# Smoothing rate of a rippled surface etched through a thin diffusion layer

I want the rate at which a shallow ripple disappears when the reactant must first diffuse through a liquid film and then react at the surface. A crest lies closer to the supply than a valley, so it meets more reactant and recedes faster. The finite speed of the reaction enters through the same boundary condition that sets the mean etch rate, and I keep it throughout.

## Premises and conventions

**Geometry.** The axis $z$ points out of the solid into the liquid. The ripple varies along $x$, and its crests run along $y$. I work in the frame that recedes with the mean surface, which lies at $z=0$. The actual surface is $z=h(x,t)$, with zero mean. The outer edge of the diffusion layer is the flat plane $z=d$. It follows the mean surface at constant distance $d$, and the reactant concentration there is held at $c_0$.

**Transport.** The reactant has a constant diffusion coefficient $D$. The spin flow inside the layer is directed along $y$, and no field depends on $y$. The flow therefore contributes $u_y\,\partial c/\partial y=0$ to the reactant balance. Dissolved solid takes up the same volume in the liquid as it did in the solid, so dissolution drives no flow along $x$ or $z$ in the laboratory frame.

**Reaction.** The surface consumes $kc$ reactant particles per unit area and time, with the same $k$ for every surface orientation. Each consumed particle removes a volume $\Omega$ of solid. The surface thus recedes along its normal at the speed

$$V_n=\Omega k c .$$

Surface energy and reaction products have no influence on $k$.

**Two limits.** I take the dilute limit $\Omega c_0\to0$ at fixed $kd/D$ and fixed $qd$, where $q$ is the ripple wavenumber. I also keep terms of first order in the ripple amplitude $a$. The small quantities in this second expansion are $aq\coth(qd)$ and $aq^2D/k$, as I show below.

Two abbreviations are useful:

$$K=\frac{kd}{D},\qquad w=\frac{D}{k}.$$

The length $w$ is the thickness of liquid whose diffusion resistance equals the resistance of the surface reaction.

## Why the concentration obeys Laplace's equation

Let $v$ be the mean etch rate. A fixed laboratory height $Z$ corresponds to $z=Z+vt$, so the time derivative at fixed $Z$ becomes $\partial_t+v\,\partial_z$ in the receding frame. The reactant balance is

$$\frac{\partial c}{\partial t}+v\frac{\partial c}{\partial z}=D\nabla^2c .$$

I now measure lengths in units of $d$ and time in units of $d/v$. With scaled variables $\tau=vt/d$ and $\zeta=z/d$, and with $\tilde\nabla$ the scaled gradient,

$$\frac{vd}{D}\left(\frac{\partial c}{\partial\tau}+\frac{\partial c}{\partial\zeta}\right)=\tilde\nabla^2c .$$

The concentration at the flat surface cannot exceed the supply concentration, so $v\le\Omega kc_0$ and

$$\frac{vd}{D}\le K\,\Omega c_0 .$$

This tends to zero in the dilute limit. What remains is

$$\nabla^2c=0 .$$

The boundary condition simplifies in the same way. As the surface recedes, new liquid volume appears at speed $V_n$ and must be filled to the local concentration. With $n$ the normal pointing into the liquid, the balance in a thin box at the surface reads

$$D\frac{\partial c}{\partial n}=(k+V_n)\,c .$$

Since $V_n/k=\Omega c$, the second term also drops out in the dilute limit, which leaves

$$D\frac{\partial c}{\partial n}=kc\qquad\text{on } z=h .$$

## The flat surface

For $h=0$ the concentration depends on $z$ alone, and Laplace's equation gives a straight line:

$$c=c_s+Gz .$$

The two boundary conditions are

$$DG=kc_s,\qquad c_s+Gd=c_0 .$$

I insert $G=kc_s/D$ into the second condition and obtain

$$c_s=\frac{c_0}{1+K},\qquad G=\frac{k}{D}\,\frac{c_0}{1+K}.$$

The mean etch rate follows as

$$v=\Omega kc_s=\Omega DG=\frac{\Omega kc_0}{1+K}.$$

The form $v=\Omega DG$ will be needed below. It also gives a second bound, which does not contain $K$:

$$\frac{vd}{D}=\Omega Gd=\Omega(c_0-c_s)<\Omega c_0 .$$

## Boundary conditions on a slightly rippled surface

I write

$$c(x,z,t)=c_s+Gz+c_1(x,z,t),$$

where $c_1$ is of first order in $h$. On the surface itself,

$$c(x,h,t)=c_s+Gh+c_1(x,0,t)+O(h^2).$$

The term $Gh$ comes from evaluating the flat-surface profile at the displaced surface. The term $c_1$ is the redistribution of reactant that the ripple causes.

For the normal derivative I use the unit normal of $z=h(x,t)$:

$$\frac{\partial c}{\partial n}
=\frac{\partial_zc-(\partial_xh)(\partial_xc)}{\sqrt{1+(\partial_xh)^2}} .$$

The flat profile has no $x$-dependence, so $\partial_xc$ is itself of first order. Its product with $\partial_xh$ is of second order, and the square root differs from one at second order. Hence

$$\frac{\partial c}{\partial n}=G+\partial_zc_1(x,0,t)+O(h^2).$$

The zero-order part of $D\,\partial c/\partial n=kc$ is $DG=kc_s$, which already holds. The first-order part is

$$D\,\partial_zc_1(x,0,t)=k\left[Gh+c_1(x,0,t)\right].$$

At the outer edge the concentration stays at $c_0$, so

$$c_1(x,d,t)=0 .$$

## Concentration above a single ripple

I take

$$h=a(t)\cos(qx),\qquad c_1=A(t)\,f(z)\cos(qx),\qquad f(0)=1 .$$

Laplace's equation turns into $f''=q^2f$. With $f(d)=0$ the solution is

$$f(z)=\frac{\sinh[q(d-z)]}{\sinh(qd)} .$$

Its slope at the surface is

$$f'(0)=-q\coth(qd).$$

No other wavenumber is excited. For a component of wavenumber $p\ne q$ and amplitude $A_p$, the surface condition has no driving term and reads $-Dp\coth(pd)\,A_p=kA_p$. The coefficients on the two sides have opposite signs, so $A_p=0$. For $p=0$ the factor $p\coth(pd)$ is replaced by its limit $1/d$, and the conclusion is the same.

The slope $f'(0)$ also gives the first condition for the expansion. Moving the evaluation point of $c_1$ from $z=h$ to $z=0$ changes it by a relative amount of order $aq\coth(qd)$. Since $\coth(qd)>1$, the smallness of this number also makes the surface slope $aq$ small.

The surface condition for the driven component is

$$-Dq\coth(qd)\,A=k(Ga+A).$$

Collecting the terms in $A$ gives

$$A=-\frac{kGa}{k+Dq\coth(qd)} .$$

The sign is negative: diffusion field and reaction together lower the concentration above a crest relative to the undisturbed profile. The net concentration change at the surface is the sum of displacement and redistribution:

$$Ga+A=Ga\,\frac{Dq\coth(qd)}{k+Dq\coth(qd)} .$$

This is positive for $a>0$. A crest therefore meets more reactant than the mean surface, and a valley meets less.

## The decay rate

The laboratory height of the surface is $h-vt$. A surface that recedes at $V_n$ along its normal sinks vertically at $V_n\sqrt{1+(\partial_xh)^2}$, so

$$\frac{\partial h}{\partial t}-v=-\Omega k\,c(x,h,t)\sqrt{1+(\partial_xh)^2}.$$

The zero-order part is $v=\Omega kc_s$. The square root contributes nothing at first order, and the remainder is

$$\frac{da}{dt}=-\Omega k\,(Ga+A).$$

I insert the net concentration change and use $\Omega DG=v$:

$$\frac{da}{dt}
=-\Omega kG\,\frac{Dq\coth(qd)}{k+Dq\coth(qd)}\,a
=-\frac{v\,kq\coth(qd)}{k+Dq\coth(qd)}\,a .$$

Division of numerator and denominator by $k$ gives $a(t)=a(0)\,e^{-\sigma t}$ with

$$\boxed{\;\sigma(q)=\frac{v\,q\coth(qd)}{1+\dfrac{Dq}{k}\coth(qd)}\;}$$

Here $\sigma>0$ means decay. Division by $q\coth(qd)$ brings out a simpler structure:

$$\sigma(q)=\frac{v}{\ell(q)},\qquad \ell(q)=w+\frac{\tanh(qd)}{q}.$$

This form gives the second condition for the expansion. The square root in the recession law contributes a second-order term of order $v(aq)^2$. Its ratio to the first-order term $\sigma a$ is of order

$$aq^2\ell=aq^2w+aq\tanh(qd).$$

The last term is small whenever $aq\coth(qd)$ is, because $\tanh(qd)<\coth(qd)$. The term $aq^2w=aq^2D/k$ must be small as well.

The mean surface removes a depth $H=vt$ in time $t$, so

$$a=a(0)\,e^{-H/\ell(q)} .$$

The length $\ell$ is the depth that must be etched away to reduce the ripple by a factor $e$. It is the sum of a reaction length and a diffusion length, and at fixed $D$, $k$ and $d$ it does not depend on the reactant concentration.

## Long and short waves

For $qd\to0$, $\tanh(qd)/q\to d$. For $q\to\infty$, $\tanh(qd)/q\to0$. The two limits of the rate are

$$\sigma(0^+)=\frac{v}{w+d},\qquad \sigma(\infty)=\frac{v}{w}=\frac{vk}{D}.$$

Between them the rate rises steadily with $q$, because

$$\frac{d}{dq}\,\frac{\tanh(qd)}{q}=\frac{2qd-\sinh(2qd)}{2q^2\cosh^2(qd)}<0 .$$

The inequality follows from the power series of $\sinh(2qd)$, which begins with $2qd$ and has positive terms. The short-wave limit is taken with $aq\coth(qd)$ and $aq^2w$ still small, so the amplitude must shrink at least as fast as the square of the wavelength.

The saturation has a direct reading. For $q\to\infty$ the ratio of the redistribution term to the displacement term, $A/(Ga)=-k/[k+Dq\coth(qd)]$, tends to zero. The surface then samples the undisturbed gradient $G$, and the relative excess of reactant at a crest is $Ga/c_s=ka/D$. Multiplied by $v$, this is the extra speed of the crest, which gives the rate $vk/D$.

The opposite case is a fast reaction, $w\ll\tanh(qd)/q$. The rate then becomes

$$\sigma\to v\,q\coth(qd),$$

which is the diffusion-controlled polishing law. The ratio of the two wavelength limits,

$$\frac{\sigma(\infty)}{\sigma(0^+)}=1+K,$$

measures how strongly the etch discriminates between short and long ripples. For $K\to0$ the discrimination vanishes, and every ripple decays at the same rate relative to the others.

The scaled wavenumber $qd$ is varied in the figure, which shows the scaled decay rate $\sigma d/v$ at fixed $K=$ 1, 10 and 100, together with the diffusion-controlled law. For the largest $K$ the rate stays close to this law over a wide range of $qd$, then bends away and levels off towards $\sigma d/v=K$. With smaller $K$ the plateau is lower and is reached at longer waves, so the rise from long to short waves shrinks.

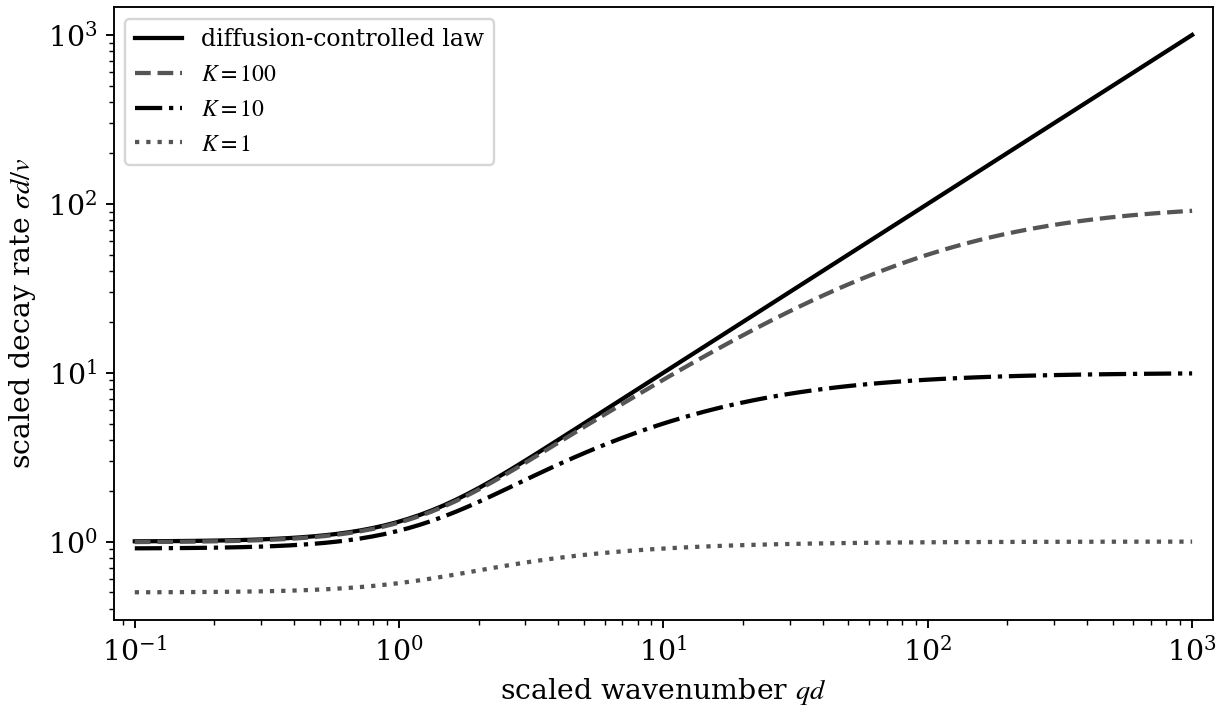

## A rough profile

The first-order equations are linear in $h$, so the components of a rough profile decay independently. For

$$h(x,0)=\sum_j a_j\cos(q_jx+\varphi_j)$$

with distinct positive wavenumbers, the mean square height after removal of a depth $H$ is

$$\langle h^2\rangle=\frac12\sum_j a_j^2\,e^{-2H/\ell(q_j)} .$$

Because $w<\ell(q_j)<w+d$ for every component,

$$e^{-H/w}<\frac{h_{\rm rms}(H)}{h_{\rm rms}(0)}<e^{-H/(w+d)}\qquad(H>0).$$

These bounds need no knowledge of the roughness spectrum, provided the small-amplitude premise holds for the whole profile.

## What thinning the layer does

At fixed $c_0$, $k$ and $D$, the mean rate itself depends on $d$. I use $v=\Omega Dc_0/(w+d)$ and find

$$\sigma=\frac{\Omega Dc_0}{(w+d)\left[w+\tanh(qd)/q\right]} .$$

Both factors in the denominator grow with $d$. A thinner layer therefore smooths every ripple faster in time. It also reduces $\ell$, so less solid has to be removed for the same reduction in amplitude. As $d\to0$, with $a\ll d$ maintained, both factors tend to $w$ and the rate approaches $\Omega k^2c_0/D$ for every fixed $q$.

## Numerical illustration: high-speed spin etch

I consider a model semiconductor wafer under a fast-spinning etchant film. The assumed parameters are a diffusion layer of $d=$ 1000 nm, a diffusion coefficient $D=$ 2 × 10⁻⁵ cm²/s, a reaction constant $k=$ 0.1 cm/s and a dilution parameter $\Omega c_0=$ 0.001. The given ripple has a wavelength of 5000 nm and an initial amplitude of 20 nm.

The reaction length is $w=D/k=$ 2000 nm, and $K=kd/D=$ 0.500. The mean etch rate is

$$v=\frac{\Omega c_0\,k}{1+K},$$

which gives 667 nm/s.

The premises can be checked with these values. The transport parameter $vd/D$ is 3.33 × 10⁻⁴, below $\Omega c_0$ as derived. The amplitude parameters $aq\coth(qd)$ and $aq^2w$ start at 0.0296 and 0.0632 and fall as the ripple decays.

With $q=2\pi/\lambda$, where $\lambda$ is the wavelength, $qd=$ 1.26. The smoothing length and rate are

$$\ell=w+\frac{\tanh(qd)}{q},\qquad \sigma=\frac{v}{\ell},$$

with the values $\ell=$ 2680 nm and $\sigma=$ 0.249 s⁻¹. This rate lies between the long-wave limit of 0.222 s⁻¹ and the short-wave limit of 0.333 s⁻¹.

Reducing the amplitude to one tenth takes $t=\ln(10)/\sigma=$ 9.24 s. During this time the model wafer loses a depth $vt=\ell\ln(10)=$ 6160 nm, and the ripple amplitude falls to 2 nm.